Dear colleague,

My first calculation below, of the bias that pump vibration produces in your quartz flexure sensor, is **wrong**. It puts a two-sided spectral density per rad/s into a formula whose prefactor belongs to a one-sided density per hertz, and its answer is too small in magnitude by a factor $4\pi$. The lines of that attempt carry the letter W. The lines numbered without a letter are sound.

## Premises common to both calculations

Let $x$ be the displacement of the proof mass $m$ relative to the base, and $a(t)$ the acceleration of the base, both counted positive in the same direction. I take one mode with viscous damping and quality factor $Q$, operated in open loop and read out linearly in $x$. With the restoring force $kx+k_2x^2$,

$$
m\ddot x+\frac{m\omega_0}{Q}\dot x+kx+k_2x^2=-m\,a(t),\qquad \omega_0^2=\frac{k}{m}. \tag{1}
$$

The pump vibration is stationary, with zero mean and mean square $a_{\rm rms}^2$, and its spectrum is flat from zero to a frequency $B$ in hertz. The resonance $f_0=\omega_0/2\pi$ lies well inside this band. In the response integrals I extend the flat spectrum to infinite frequency, and I compute the effect of that extension with the numbers at the end.

Let $\sigma^2$ be the variance of $x$ for $k_2=0$. I take the nonlinearity to be weak, $\epsilon=|k_2|\sigma/k\ll1$, and the motion to be stationary within the potential well around $x=0$. I work to first order in $k_2$.

In a stationary state the means of $\dot x$ and $\ddot x$ vanish, so the average of (1) is

$$
k\langle x\rangle+k_2\langle x^2\rangle=0. \tag{2}
$$

The second term already contains $k_2$, so to first order $\langle x^2\rangle$ may be replaced by $\sigma^2$. I define the input-referred bias $b$ in the displacement-force convention: it is the constant force per unit mass that would give the linear spring the same mean displacement. Then

$$
b=\frac{k\langle x\rangle}{m}=-\frac{k_2}{m}\,\sigma^2. \tag{3}
$$

The sign is opposite to that of $k_2$: for $k_2>0$ the spring is stiffer at positive $x$, and the mean position moves toward negative $x$. A constant base acceleration gives $x=-a/\omega_0^2$ in the linear sensor, so if you calibrate the output as base acceleration, the offset you read is $-b$.

It remains to find $\sigma^2$. For a drive proportional to $e^{i\omega t}$ the linear response is $x=H(\omega)a$, with

$$
H(\omega)=-\frac{1}{\omega_0^2-\omega^2+i\omega\omega_0/Q}.
$$

With $u=\omega/\omega_0$, the integral of $|H|^2$ over positive $\omega$ is $J/\omega_0^3$, where

$$
J=\int_0^\infty\frac{du}{(1-u^2)^2+u^2/Q^2}.
$$

The substitution $u\to1/u$ shows that $J$ keeps its value when the numerator 1 is replaced by $u^2$. Adding the two forms and putting $v=u-1/u$ gives

$$
2J=\int_{-\infty}^{\infty}\frac{dv}{v^2+1/Q^2}=\pi Q,
$$

and therefore

$$
\int_0^\infty|H(\omega)|^2\,d\omega=\frac{\pi Q}{2\omega_0^3}. \tag{4}
$$

## The wrong attempt

Since $H$ is written in terms of $\omega$, I describe the vibration by the Fourier transform of its autocorrelation $C(\tau)=\langle a(t)\,a(t+\tau)\rangle$:

$$
\Phi(\omega)=\frac{1}{2\pi}\int_{-\infty}^{\infty}C(\tau)\,e^{-i\omega\tau}\,d\tau,\qquad a_{\rm rms}^2=\int_{-\infty}^{\infty}\Phi(\omega)\,d\omega. \tag{W1}
$$

The spectrum is flat between $\omega=-2\pi B$ and $\omega=2\pi B$, so its level is

$$
\Phi=\frac{a_{\rm rms}^2}{4\pi B}. \tag{W2}
$$

Next I apply the rule that the output variance is the input density times the squared gain, integrated over frequency. With $df=d\omega/2\pi$ and (4),

$$
\sigma_{\rm w}^2=\int_0^\infty\Phi\,|H(2\pi f)|^2\,df=\frac{\Phi\,Q}{4\omega_0^3}\qquad\text{(wrong)}. \tag{W3}
$$

Insertion in (3) gives

$$
b_{\rm w}=-\frac{k_2}{m}\,\frac{\Phi\,Q}{4\omega_0^3}=-\frac{k_2}{m}\,\frac{a_{\rm rms}^2\,Q}{16\pi B\,\omega_0^3}\qquad\text{(wrong)}. \tag{W4}
$$

This expression has the dimension of an acceleration, and its sign is opposite to that of $k_2$. Because the radian is dimensionless, a density per hertz and a density per rad/s have the same dimension, and a check of units cannot tell them apart.

## The symptom

Apply the rule of (W3) to an instrument of unit gain that records the base acceleration itself over the band. It has to return $a_{\rm rms}^2$. It returns

$$
\int_0^B\Phi\,df=\frac{a_{\rm rms}^2}{4\pi}.
$$

The rule thus fails to reproduce the mean square from which the density was made. You can make this test on your own data by comparing the area under the spectrum with the mean square of the time record.

In the sensor the same defect appears as a violation of the power balance, which can be worked out in the time domain. In the white limit the autocorrelation is a narrow even peak, $C(\tau)=D\,\delta(\tau)$, and (W1) fixes its area as $D=2\pi\Phi$. The linear motion is

$$
x(t)=-\int_0^\infty h(\tau)\,a(t-\tau)\,d\tau,
$$

where the impulse response $h$ starts with $h(0)=0$ and $\dot h(0)=1$. Half of the peak of $C$ lies at positive $\tau$, so the inertial force $-ma$ supplies the mean power

$$
P_{\rm in}=-m\langle a\dot x\rangle=m\int_0^\infty\dot h(\tau)\,C(\tau)\,d\tau=\frac{mD}{2}=\pi m\Phi. \tag{5}
$$

The same argument with $h(0)=0$ gives $\langle ax\rangle=0$. Multiplying the linear form of (1) by $x$ and averaging then gives $\langle\dot x^2\rangle=\omega_0^2\sigma^2$, so the damper removes

$$
P_{\rm out}=\frac{m\omega_0}{Q}\langle\dot x^2\rangle=\frac{m\omega_0^3}{Q}\,\sigma^2. \tag{6}
$$

With the variance (W3), this is $m\Phi/4$. The oscillator would receive $4\pi$ times the power that it loses, and its mean energy would grow. That contradicts the stationarity on which (2) rests.

## The faulty line

Lines (W1) and (W2) are correct statements about $\Phi$, and (W4) follows from (W3) by the sound relation (3). **The fault is in (W3).** By (W1), $\Phi$ is a mean square per unit angular frequency, spread over both signs of $\omega$. Line (W3) integrates it over $df$ and over positive frequencies, which is the measure for a one-sided density per hertz.

Two factors are lost. Leaving out the negative frequencies loses a factor 2, because $\Phi|H|^2$ is even in $\omega$. Writing $df$ in place of $d\omega$ loses a factor $2\pi$.

The density that belongs in that integral is the one-sided density per hertz $S_a$, defined by $a_{\rm rms}^2=\int_0^\infty S_a\,df$ with the same assignment of mean square to every frequency interval. An interval $df$ corresponds to two intervals of width $d\omega=2\pi\,df$, one at $+\omega$ and one at $-\omega$. Hence $S_a\,df=2\Phi\,d\omega$, and

$$
S_a=4\pi\Phi=\frac{a_{\rm rms}^2}{B}. \tag{7}
$$

## The mended derivation

Integrate each density with its own measure. By (4) and (7) the two descriptions give the same variance:

$$
\sigma^2=\int_{-\infty}^{\infty}\Phi\,|H|^2\,d\omega=\int_0^\infty S_a\,|H|^2\,df=\frac{\pi\Phi Q}{\omega_0^3}=\frac{S_aQ}{4\omega_0^3}. \tag{8}
$$

With (3), the bias under the premises stated above is

$$
\boxed{\,b=-\frac{k_2}{m}\,\frac{S_a\,Q}{4\omega_0^3}\,} \tag{9}
$$

where $S_a$ is one-sided and per hertz, and $\omega_0$ is in rad/s.

Both symptoms disappear. The instrument of unit gain returns $S_aB=a_{\rm rms}^2$. Equation (8) inserted in (6) gives $P_{\rm out}=mS_a/4=\pi m\Phi$, which equals the input (5).

Thermal noise gives a further check. By the classical fluctuation-dissipation theorem, the damper at temperature $T$ exerts a random force with one-sided density $4k_BT\,m\omega_0/Q$ per hertz. This is equivalent to $S_a=4k_BT\omega_0/(mQ)$, for which (8) gives $\sigma^2=k_BT/k$, as equipartition requires.

The factor $Q$ in (9) is the resonant enhancement. The variance (8) is the product of $S_a$, the squared gain at resonance $Q^2/\omega_0^4$, and an effective bandwidth $\pi f_0/(2Q)$ in hertz. A sensor that kept its static gain $1/\omega_0^2$ throughout the band would have the variance $S_aB/\omega_0^4$. The bias (9) is therefore $\pi Qf_0/(2B)$ times the bias of such a sensor.

The table gives the prefactor for each of four ways of stating the same vibration. In each row the variance is the density times the prefactor. The last column applies if the prefactor $Q/(4\omega_0^3)$ is kept unchanged.

| Density | Level | Correct prefactor | Computed bias over true bias |
|---|---|---|---|
| One-sided, per Hz | $S_a$ | $Q/(4\omega_0^3)$ | $1$ |
| Two-sided, per Hz | $S_a/2$ | $Q/(2\omega_0^3)$ | $1/2$ |
| One-sided, per rad/s | $S_a/(2\pi)$ | $\pi Q/(2\omega_0^3)$ | $1/(2\pi)$ |
| Two-sided, per rad/s | $S_a/(4\pi)$ | $\pi Q/\omega_0^3$ | $1/(4\pi)$ |

The factors in the last column contain no parameter of the sensor or the pump. They cancel in the ratio of two biases, so a test of how the bias scales with $Q$, $\omega_0$ or the vibration level cannot reveal the slip.

## The size of the error in the flexure sensor

I model the suspension as two massless Euler–Bernoulli beams of α-quartz, with their length along the $c$ axis, each clamped at the base and guided at the proof mass. A uniaxial stress along $c$ with axial strain $e_3$ gives equal transverse strains $e_1=e_2=-C_{13}e_3/(C_{11}+C_{12})$. It gives no shear, because $C_{14}$ couples the shear to $e_1-e_2$. For beams of length $L$, width $W$ and thickness $d$ in the direction of motion, the modulus and the total stiffness are

$$
E=C_{33}-\frac{2C_{13}^2}{C_{11}+C_{12}},\qquad k=\frac{2EWd^3}{L^3}.
$$

The compiled values at 298 K (Xie 2023) are $C_{11}$ = 86.79 GPa, $C_{12}$ = 6.986 GPa, $C_{13}$ = 11.75 GPa and $C_{33}$ = 105.49 GPa. They give $E$ = 102.5 GPa.

The remaining parameters are assumed, so the results belong to this model: $L$ = 5 mm, $W$ = 0.25 mm, $d$ = 0.1 mm, $m$ = 10 mg, $Q$ = 100 and $k_2$ = 0.4 N/mm². Then $k$ = 410 N/m and $f_0$ = 1.02 kHz.

Let the pump give $a_{\rm rms}$ = 2 m/s² over a band $B$ = 4 kHz. The densities are $S_a$ = 0.00100 (m/s²)² per hertz and $\Phi$ = 7.96 × 10⁻⁵ (m/s²)² per rad/s. Equation (8) gives $\sigma$ = 308 nm, so $\epsilon$ = 3.0 × 10⁻⁴, which meets the premise of weak nonlinearity. The part of the integral $J$ above $u=B/f_0$, which I added by extending the spectrum, is a fraction 3.8 × 10⁻⁵ of the whole. The resonant enhancement $\pi Qf_0/(2B)$ is 40.0.

| Density used with $Q/(4\omega_0^3)$ | Computed rms displacement (nm) | Computed bias (mm/s²) | Share of the true bias missed (%) |
|---|---|---|---|
| One-sided, per Hz (correct) | 308 | −3.81 | 0 |
| Two-sided, per Hz (wrong) | 218 | −1.90 | 50 |
| One-sided, per rad/s (wrong) | 123 | −0.606 | 84.1 |
| Two-sided, per rad/s (the wrong attempt) | 87.0 | −0.303 | 92.0 |

The wrong attempt underestimates the magnitude of the bias by a factor 12.6 and the rms displacement by a factor 3.54. It lets the damper remove 0.199 nW while the pump supplies 2.50 nW. If you subtracted (W4) from your data as a correction, a bias of −3.50 mm/s² would remain.

Suppose that your limit on the magnitude of the bias is 1 mm/s². Line (W4) puts the model sensor within that limit, whereas (9) puts it outside. Since the bias is proportional to $a_{\rm rms}^2$ at fixed $B$, the wrong attempt would permit a vibration of 3.63 m/s² rms, while the correct ceiling is 1.03 m/s² rms. If instead you measured the bias and solved (W4) for $k_2$, you would obtain 5.03 N/mm², which is $4\pi$ times the model's 0.4 N/mm².

A constant factor $4\pi$ separates the correct result (9) from the wrong one (W4) in the logarithmic plot of $|b|$ against $a_{\rm rms}$, drawn for the model sensor at fixed $Q$ = 100 and $B$ = 4 kHz. Both lines have slope 2, so the scaling with the vibration level cannot tell them apart. They cross the limit of 1 mm/s² at ceilings that differ by a factor $\sqrt{4\pi}$ = 3.54, and for any vibration between these ceilings (W4) would pass a sensor that exceeds your limit.

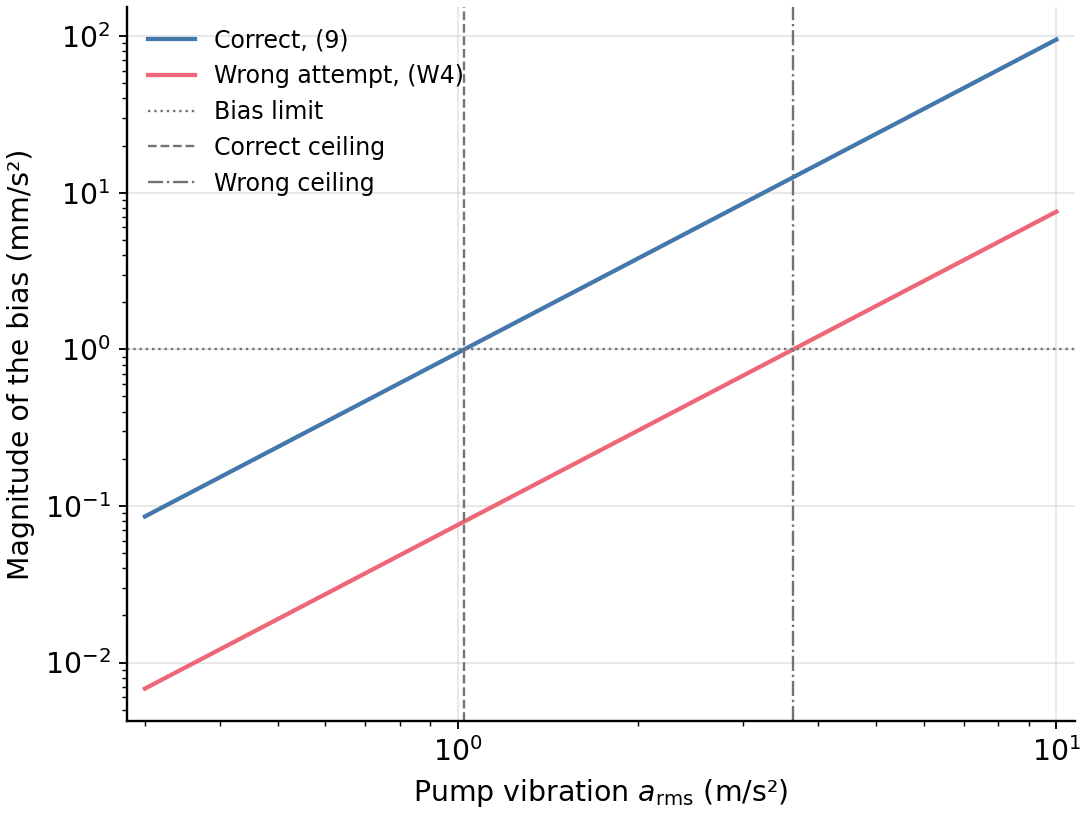

With best regards